# Gradient expansion to the quantum kinetic equation

## Statement and conventions

A kernel $K(1,2)$ with $1=(\mathbf r_1,t_1)$ is multiplied by integration over the inner variables. Its Wigner transform at the centre $(\mathbf r,t)$ is

$$K(\mathbf r,\mathbf p,t,E)=\int d\boldsymbol\xi\,d\tau\;e^{i(E\tau-\mathbf p\cdot\boldsymbol\xi)/\hbar}\,K\!\left(\mathbf r+\tfrac{\boldsymbol\xi}{2},t+\tfrac{\tau}{2};\ \mathbf r-\tfrac{\boldsymbol\xi}{2},t-\tfrac{\tau}{2}\right).$$

The premises are as follows.

- The fermions occupy a single scalar branch: $G_0^{-1}=i\hbar\partial_t-\varepsilon(-i\hbar\nabla)-U(\mathbf r,t)$, whose transform is $E-\varepsilon(\mathbf p)-U$.
- $G^<(1,2)=\frac{i}{\hbar}\langle\psi^\dagger(2)\psi(1)\rangle$ and $G^>(1,2)=-\frac{i}{\hbar}\langle\psi(1)\psi^\dagger(2)\rangle$.
- The Dyson equation $(G_0^{-1}-\Sigma^R)G^R=1$ and the Keldysh equation $G^<=G^R\Sigma^<G^A$ hold, with no term left from the initial state.
- Each derivative with respect to $\mathbf r$ or $t$ counts as one order of smallness.

Define $g^<=-iG^<$, $g^>=iG^>$, $s^<=-i\Sigma^<$, $s^>=i\Sigma^>$, and

$$A=g^>+g^<,\qquad \Gamma=s^>+s^<>0,\qquad P=\mathrm{Re}\,G^R,\qquad M=E-\varepsilon-U-\mathrm{Re}\,\Sigma^R .$$

For operators, Re denotes the Hermitian part, whose Wigner transform is real. Since $G^R-G^A=G^>-G^<$, and likewise for $\Sigma$, one has $G^R=P-iA/2$ and $\Sigma^R=\mathrm{Re}\,\Sigma^R-i\Gamma/2$. The bracket is

$$\{a,b\}=\partial_Ea\,\partial_tb-\partial_ta\,\partial_Eb+\nabla_{\mathbf r}a\cdot\nabla_{\mathbf p}b-\nabla_{\mathbf p}a\cdot\nabla_{\mathbf r}b .$$

**Result.** To first order in the gradients,

$$\boxed{\;\hbar\{M,g^<\}+\hbar\{P,s^<\}=s^<g^>-s^>g^<\;},\qquad \boxed{\;A=\frac{\Gamma}{M^2+\Gamma^2/4}\;}$$

and $A$ has no first-order correction. In units with $\hbar=1$, $E$ and $\mathbf p$ become $\omega$ and $\mathbf k$, and the prefactors disappear.

## Problem 1: the product of two kernels

**Show** that the transform of a product is the Moyal product

$$a\circ b=a\,\exp\!\left(\frac{i\hbar}{2}\Lambda\right)b,\qquad a\,\Lambda\,b=\{a,b\},$$

where the left factor of each pair of derivatives in $\Lambda$ acts on $a$ and the right factor on $b$. Deduce the transforms of commutator and anticommutator to first order.

**Solution.** Functions with a Fourier representation are superpositions of plane waves, so plane waves suffice. Take one pair $(x,p)$ and the operator $e^{i(\alpha\hat x+\beta\hat p)}$. With $[\hat x,\hat p]=i\hbar$ it equals $e^{i\hbar\alpha\beta/2}e^{i\alpha\hat x}e^{i\beta\hat p}$, so its kernel is

$$e^{i\alpha x_1+i\hbar\alpha\beta/2}\,\delta(x_1-x_2+\hbar\beta).$$

The delta function sets $\xi=-\hbar\beta$ in the Wigner integral, which gives $e^{i(\alpha x+\beta p)}$.

The product of two such operators is

$$e^{i(\alpha_1\hat x+\beta_1\hat p)}e^{i(\alpha_2\hat x+\beta_2\hat p)}=e^{-i\hbar(\alpha_1\beta_2-\beta_1\alpha_2)/2}\,e^{i[(\alpha_1+\alpha_2)\hat x+(\beta_1+\beta_2)\hat p]} .$$

On the corresponding plane waves $\Lambda$ has the value $(i\alpha_1)(i\beta_2)-(i\beta_1)(i\alpha_2)=-(\alpha_1\beta_2-\beta_1\alpha_2)$, so $e^{i\hbar\Lambda/2}$ is the same phase.

For time, $\hat E=i\hbar\partial_t$ obeys $[\hat E,t]=i\hbar$. The pair $(E,t)$ therefore takes the place of $(x,p)$, which gives the first two terms of the bracket. Different pairs commute, so their phases multiply.

Expanding the exponential gives $a\circ b=ab+\frac{i\hbar}{2}\{a,b\}+\dots$. The bracket is antisymmetric, hence

$$[\hat a,\hat b]\to i\hbar\{a,b\},\qquad [\hat a,\hat b]_+\to 2ab,$$

where the anticommutator has no first-order term.

## Problem 2: the equation before expansion

**Show** that the operators satisfy, without any expansion,

$$[\hat M,\hat g^<]+[\hat P,\hat s^<]=\frac i2\left([\hat s^<,\hat g^>]_+-[\hat s^>,\hat g^<]_+\right).$$

**Solution.** The inverse propagators are $(G^R)^{-1}=\hat M+i\hat\Gamma/2$ and $(G^A)^{-1}=\hat M-i\hat\Gamma/2$. Multiply $\hat g^<=G^R\hat s^<G^A$ by the first from the left and, separately, by the second from the right:

$$\left(\hat M+\tfrac i2\hat\Gamma\right)\hat g^<=\hat s^<\left(\hat P+\tfrac i2\hat A\right),\qquad \hat g^<\left(\hat M-\tfrac i2\hat\Gamma\right)=\left(\hat P-\tfrac i2\hat A\right)\hat s^< .$$

The difference of the two equations is

$$[\hat M,\hat g^<]+[\hat P,\hat s^<]=\frac i2\left([\hat s^<,\hat A]_+-[\hat\Gamma,\hat g^<]_+\right).$$

Insert $\hat A=\hat g^>+\hat g^<$ and $\hat\Gamma=\hat s^>+\hat s^<$. The terms $[\hat s^<,\hat g^<]_+$ cancel, and the claim remains.

## Problem 3: the spectral function

**Show** that $A=\Gamma/(M^2+\Gamma^2/4)$ through first order, and that

$$\{M,A\}+\{P,\Gamma\}=0$$

when $A$ and $P$ are taken at this order.

**Solution.** Let $Z=M+i\Gamma/2$, which is nonzero because $\Gamma>0$. The Dyson equation reads $Z\circ G^R=1$. Write $G^R=1/Z+\delta$ with $\delta$ of first order. The first-order terms give

$$Z\,\delta+\frac{i\hbar}{2}\left\{Z,\frac1Z\right\}=0 .$$

For a scalar $Z$ the chain rule gives $\{Z,1/Z\}=-Z^{-2}\{Z,Z\}=0$, hence $\delta=0$ and

$$G^R=\frac{1}{M+i\Gamma/2},\qquad P=\frac{M}{M^2+\Gamma^2/4},\qquad A=-2\,\mathrm{Im}\,G^R=\frac{\Gamma}{M^2+\Gamma^2/4}.$$

The imaginary part of $\{M+i\Gamma/2,\;P-iA/2\}=0$ is $-\frac12\{M,A\}+\frac12\{\Gamma,P\}=0$, which is the stated identity.

## Problem 4: the kinetic equation

**Derive** the kinetic equation, and show that $g^<=Af(E)$ solves it if $M$ and $\Gamma$ do not depend on time and $s^<=\Gamma f(E)$.

**Solution.** Transform the equation of Problem 2 with the rules of Problem 1:

$$i\hbar\{M,g^<\}+i\hbar\{P,s^<\}=\frac i2\left(2s^<g^>-2s^>g^<\right).$$

Division by $i$ gives the first boxed equation.

For the stationary case, the right side is $\Gamma f\,A(1-f)-\Gamma(1-f)\,Af=0$. On the left, the product rule gives

$$\{M,Af\}+\{P,\Gamma f\}=f\left(\{M,A\}+\{P,\Gamma\}\right)+A\{M,f\}+\Gamma\{P,f\}.$$

The first parenthesis vanishes by Problem 3. The other two brackets contain $\partial_tM$ and $\partial_tP$, which are zero. Both sides vanish, and the second bracket $\{P,s^<\}$ is needed for this whenever $\{P,\Gamma\}\neq0$.

## Problem 5: a reservoir with a slowly varying occupation

Let $\Sigma^R=-i\Gamma/2$ with constant $\Gamma$, and $s^<=\Gamma\varphi$ with a slowly varying $\varphi(\mathbf r,t,E)$. **Show** that to first order

$$g^<=A\varphi-\frac{\hbar A^2}{2}\{M,\varphi\}.$$

**Solution.** Write $g^<=AF$. The right side of the kinetic equation becomes

$$\Gamma\varphi A(1-F)-\Gamma(1-\varphi)AF=\Gamma A(\varphi-F).$$

With constant $\Gamma$, both $A$ and $P$ are functions of $M$. Therefore $\{M,A\}=0$ and $\{P,\varphi\}=P'(M)\{M,\varphi\}$. The difference $F-\varphi$ is of first order, so $F$ may be replaced by $\varphi$ inside the brackets:

$$F=\varphi-\hbar\left(\frac1\Gamma+\frac{P'(M)}{A}\right)\{M,\varphi\}.$$

With $P'(M)=(\Gamma^2/4-M^2)/(M^2+\Gamma^2/4)^2$ the factor is

$$\frac1\Gamma+\frac{P'}{A}=\frac1\Gamma\left(1+\frac{\Gamma^2/4-M^2}{M^2+\Gamma^2/4}\right)=\frac{\Gamma/2}{M^2+\Gamma^2/4}=\frac A2 .$$

Multiplication of $F$ by $A$ gives the claim. Without the bracket $\{P,s^<\}$ the correction would be proportional to $A$ instead of $A^2$.

## Problem 6: gated graphene with a smooth p-n profile

A model graphene sheet has, in one valley, $H=v(\sigma_xp_x+\sigma_yp_y)+U(x)$. The gates impose $U(x)=U_0\tanh(x/\ell)$. The sheet is uniform along $y$, and the mode $p_y=0$ is considered, with $p=p_x$. A local reservoir couples equally to both pseudospin components:

$$\Sigma^R=-\frac{i\Gamma}{2},\qquad s^<=\Gamma\varphi(E,x),\qquad \varphi=\frac{1}{e^{[E-\mu(x)]/k_BT}+1},\qquad \mu(x)=-\frac{\Delta}{2}\tanh\frac x\ell .$$

The assumed model parameters are $v$ = 10⁶ m/s, $U_0$ = 100 meV, $\ell$ = 200 nm, $\Gamma$ = 50 meV and $\Delta$ = 20 meV. The temperature is 300 K.

**Find** the spectral function, the occupation at energy $E$, and the current through the junction. Compare the first two with direct solutions in real space.

**Solution.**

*Reduction to scalars.* The commutator $[H,\sigma_x]=-2ivp_y\sigma_z$ vanishes at $p_y=0$. The eigenvalue $\chi=\pm1$ of $\sigma_x$ is then conserved, and each $\chi$ is a scalar branch with $\varepsilon=\chi vp$. Problems 1 to 5 apply with $M=E-\chi vp-U(x)$.

*Spectrum.* Problem 3 gives

$$A_\chi=\frac{\Gamma}{[E-\chi vp-U(x)]^2+\Gamma^2/4}.$$

Its maximum lies at $p=\chi[E-U(x)]/v$. For $|E|<U_0$ this line runs continuously through $p=0$ where $U(x)=E$, from the conduction band on the left ($E>U$) to the valence band on the right ($E<U$).

*Occupation.* Here $\{M,\varphi\}=\chi v\,\partial_x\varphi$. Define $n_\chi=v\int dp\,g^<_\chi/2\pi$. With $\int A\,dM=2\pi$ and $\int A^2dM=4\pi/\Gamma$, Problem 5 gives

$$n_\chi(E,x)=\varphi-\chi\lambda\,\partial_x\varphi,\qquad \lambda=\frac{\hbar v}{\Gamma}.$$

The profile $U$ has dropped out: it shifts the momentum at which an electron is found, but not the occupation at fixed energy. The length $\lambda$ is 13.2 nm.

*Current.* The particle current to the right, per spin and valley, is

$$j=\frac1h\int dE\,(n_+-n_-)=-\frac{2\lambda}{h}\int dE\,\partial_x\varphi=-\frac{2\lambda}{h}\frac{d\mu}{dx}.$$

At $x=0$ this is $j=\lambda\Delta/(h\ell)$. The corresponding electric current has the magnitude $ej$ = 51.0 nA and flows to the left, because the electrons carry the charge $-e$. The second valley, with $\sigma_x\to-\sigma_x$, has the same pair of branches, so spin and valley together give four times this current.

*Direct solution for the spectrum.* For $\chi=+1$ the retarded function solves $(E+i\hbar v\partial_x-U+i\Gamma/2)G^R=\delta(x-y)$:

$$G^R(x,y;E)=-\frac{i}{\hbar v}\,\theta(x-y)\exp\!\left[\frac{i}{\hbar v}\int_y^x\!\left(E-U(z)+\frac{i\Gamma}{2}\right)dz\right].$$

Its Wigner transform, with $\xi=\lambda u$, gives

$$\Gamma A_+=2\int_0^\infty\!du\,e^{-u/2}\cos\!\left[\frac{(E-vp)u}{\Gamma}-\frac{1}{\hbar v}\int_{x-\lambda u/2}^{x+\lambda u/2}U(z)\,dz\right].$$

At $x=\ell/2$ and $M=\Gamma/4$ this integral is 3.172, and the boxed formula gives 3.200. If $\ell$ is replaced by $4\ell$ and then by $8\ell$, with $x/\ell$, $M$ and the other parameters kept, the deviation between the two shrinks by the factor 3.98. Halving the gradient thus divides the deviation by about four, as for a correction of second order.

*Direct solution for the occupation.* The equal-position element of $G^R\hat s^<G^A$, multiplied by $\hbar v$, is

$$n_+(E,x)=\int_0^\infty ds\,e^{-s}\,\varphi(E,x-\lambda s).$$

Its expansion to first order in $\lambda$ is $\varphi-\lambda\partial_x\varphi$, in agreement with the kinetic equation. At $E=0$ and $x=0$ the reservoir has $\varphi=1/2$. There the kinetic equation gives $n_+-\frac12=\lambda\Delta/(8k_BT\ell)$ = 0.00637, and the integral gives 0.00631.

$\ell$ is varied in the plot of $n_+-\frac12$ at $E=0$ and $x=0$, with $v$ = 10⁶ m/s, $\Gamma$ = 50 meV, $\Delta$ = 20 meV and a temperature of 300 K held fixed. For $\ell\gg\lambda$ the kinetic equation and the direct integral agree. As $\ell$ approaches $\lambda$ they separate: the first-order result keeps growing as $1/\ell$, while the integral levels off.

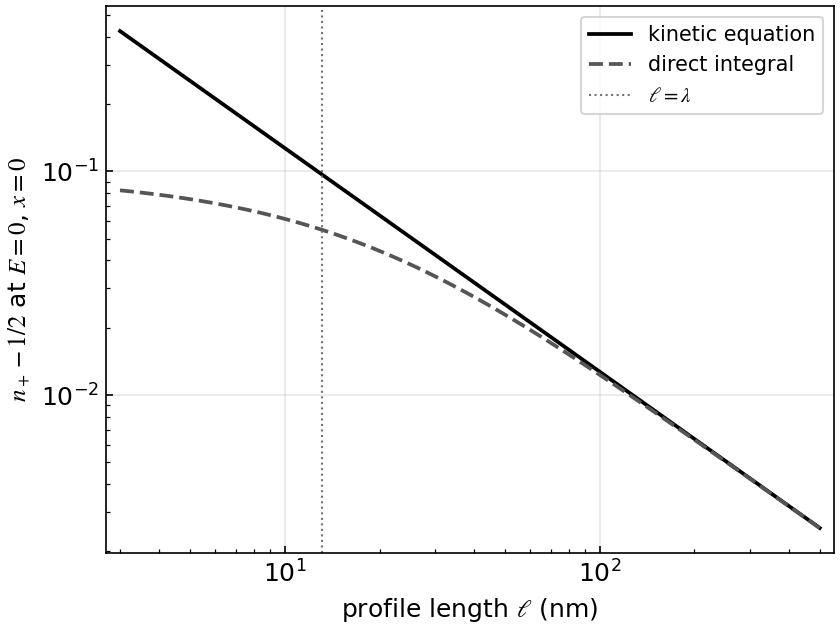

